\section*{Question}

A model gallium nitride channel at 300~K is in equilibrium until a uniform field of magnitude $F=$ 50~kV/cm is switched on at $t=0$. Its electrons occupy two energy groups, $a$ and $b$, with equal numbers of states and separation $\Delta$. Find the initial velocity plateau, the steady velocity and their ratio, and compare the ratio with the general overshoot formula.

\textbf{Premises.} Here $q>0$ is the elementary charge and $v$ is the drift velocity along the electric force. Both groups have mass $m$ and share one drift velocity. Their momentum relaxation rates are $\nu_a$ and $\nu_b=r\nu_a$, with $r>1$. The fraction in group $b$ is $p$, with equilibrium value $p_0=1/(1+e^{\Delta/k_BT})$. Friction turns drift energy into group energy, and $p$ relaxes to $p_0$ in the time $t_e$.

\textbf{Assumed parameters.} $\Delta=$ 0.3~eV, $r=$ 4, $m=$ 0.2$\,m_e$, equilibrium mobility $\mu_0=$ 100~cm$^2$/(V\,s) and $t_e=$ 1~ps. The numerical results therefore belong to this model.

\section*{Solution}

\textbf{(a) Mobility law.} The mean relaxation rate is $\nu(p)=\nu_a[1+(r-1)p]$. Let $u=\Delta(p-p_0)$ be the excess energy per electron, and let $\nu_0=\nu(p_0)$. Then
\begin{equation}
\frac{\nu}{\nu_0}=1+\frac{u}{u_0},\qquad
u_0=\Delta\left(\frac{1}{r-1}+p_0\right).
\label{eq:rate}
\end{equation}
Since $\mu=q/(m\nu)$, the two groups give $\mu=\mu_0/(1+u/u_0)$ without approximation. Here $u_0=$ 0.100~eV.

\textbf{(b) Balance equations.} Momentum and group energy obey
\begin{equation}
m\frac{dv}{dt}=qF-m\nu v,\qquad
\frac{du}{dt}=m\nu v^2-\frac{u}{t_e}.
\label{eq:balance}
\end{equation}
Define $w=v/(\mu_0F)$, $x=u/u_0$, $\tau_0=1/\nu_0=m\mu_0/q$ and $F_c^2=u_0/(q\mu_0t_e)$. With $f=F/F_c$,
\begin{equation}
\tau_0\frac{dw}{dt}=1-(1+x)w,\qquad
t_e\frac{dx}{dt}=f^2(1+x)w^2-x,
\label{eq:scaled}
\end{equation}
and $w(0)=x(0)=0$. The parameters give $\tau_0=$ 0.0114~ps, $F_c=$ 31.6~kV/cm and $f=$ 1.58.

\textbf{(c) Initial plateau.} Equations \eqref{eq:scaled} keep $w$ and $x$ nonnegative, so $w\le1-e^{-t/\tau_0}<1$. The energy equation then gives $1+x\le e^{kt/\tau_0}$, where $k=f^2\tau_0/t_e$. Using this largest friction factor throughout the interval from 0 to $t$ bounds the velocity from below:
\begin{equation}
e^{-kt/\tau_0}\left(1-e^{-t/\tau_0}\right)\le w(t)\le1-e^{-t/\tau_0}.
\label{eq:bounds}
\end{equation}
Let $\tau_0/t_e\to0$ at fixed $f$. Both bounds tend to 1 for $\tau_0\ll t\ll t_e/f^2$, hence
\begin{equation}
v_{\mathrm{initial}}=\mu_0F.
\end{equation}
This is 50~km/s.

For the finite time ratio of the model, $k=$ 0.0284. The lower bound is largest at $t=\tau_0\ln(1+1/k)$, where it equals 0.878. The peak velocity therefore lies between 0.878 and 1 times $\mu_0F$.

\textbf{(d) Steady state.} Setting both derivatives in \eqref{eq:scaled} to zero gives $w=1/(1+x)$ and
\begin{equation}
x(1+x)=f^2.
\label{eq:quadratic}
\end{equation}
The nonnegative root is
\begin{equation}
X=\frac{-1+\sqrt{1+4f^2}}{2}.
\label{eq:root}
\end{equation}
Thus $X=$ 1.16, and the steady fraction in group $b$ is $p=p_0+u_0X/\Delta=$ 0.386, an admissible value below one half. The steady velocity is $\mu_0F/(1+X)=$ 23.2~km/s.

\textbf{(e) Approach to the steady state.} In the same limit, after the plateau has formed, $w=1/(1+x)$ and $t_e\,dx/dt=f^2/(1+x)-x$. The right-hand side is positive for $0\le x<X$, so $x$ rises towards $X$ and the velocity falls. Partial fractions give
\begin{equation}
\frac{t}{t_e}=-\frac{1+X}{1+2X}\ln\left(1-\frac{x}{X}\right)
-\frac{X}{1+2X}\ln\left(1+\frac{x}{1+X}\right).
\label{eq:time}
\end{equation}
Half of the steady excess energy is reached after 0.368~ps.

\textbf{(f) Comparison with the general statement.} Consider any channel with $\mu=\mu_0/(1+u/u_0)$, a constant $t_e$ and momentum relaxation much faster than the energy change. Its steady energy balance is $u=q\mu F^2t_e$, which is \eqref{eq:quadratic} with $x=u/u_0$. Its initial velocity is $\mu_0F$ because $u=0$ at the step. Therefore
\begin{equation}
\frac{v_{\mathrm{initial}}}{v_{\mathrm{steady}}}
=\frac{1+\sqrt{1+4(F/F_c)^2}}{2},\qquad
F_c^2=\frac{u_0}{q\mu_0t_e}.
\label{eq:ratio}
\end{equation}

The formula gives 2.1583. Solving the two-group balance directly for $p$ and forming $\nu(p)/\nu_0$ gives 2.1583. The two-group model thus reproduces the general ratio, with $u_0$ fixed by \eqref{eq:rate}. At the model's finite $\tau_0/t_e$, the bounds in (c) place the ratio of peak to steady velocity between 1.90 and 2.16.

The comparison in (f) is plotted as the initial velocity, in the limit $\tau_0/t_e\to0$, and the steady velocity against $F$, with $T=$ 300~K, $\Delta=$ 0.3~eV, $r=$ 4, $\mu_0=$ 100~cm$^2$/(V\,s) and $t_e=$ 1~ps held fixed. The two velocities nearly coincide at weak field and separate as $F$ grows, because the initial velocity stays proportional to $F$ while the steady velocity bends over. At the marked field $F_c$ their ratio is already 1.62.

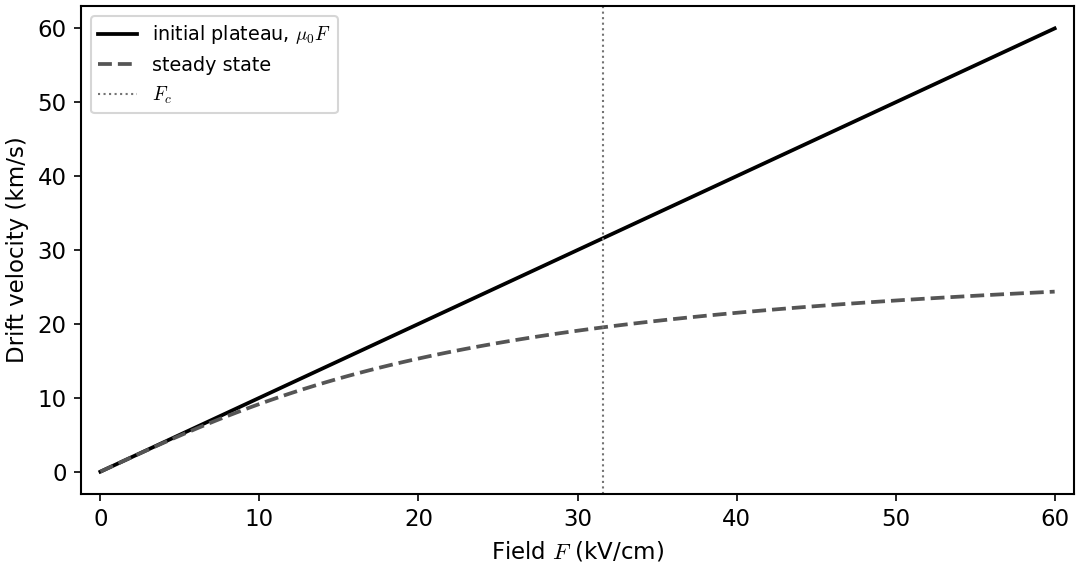

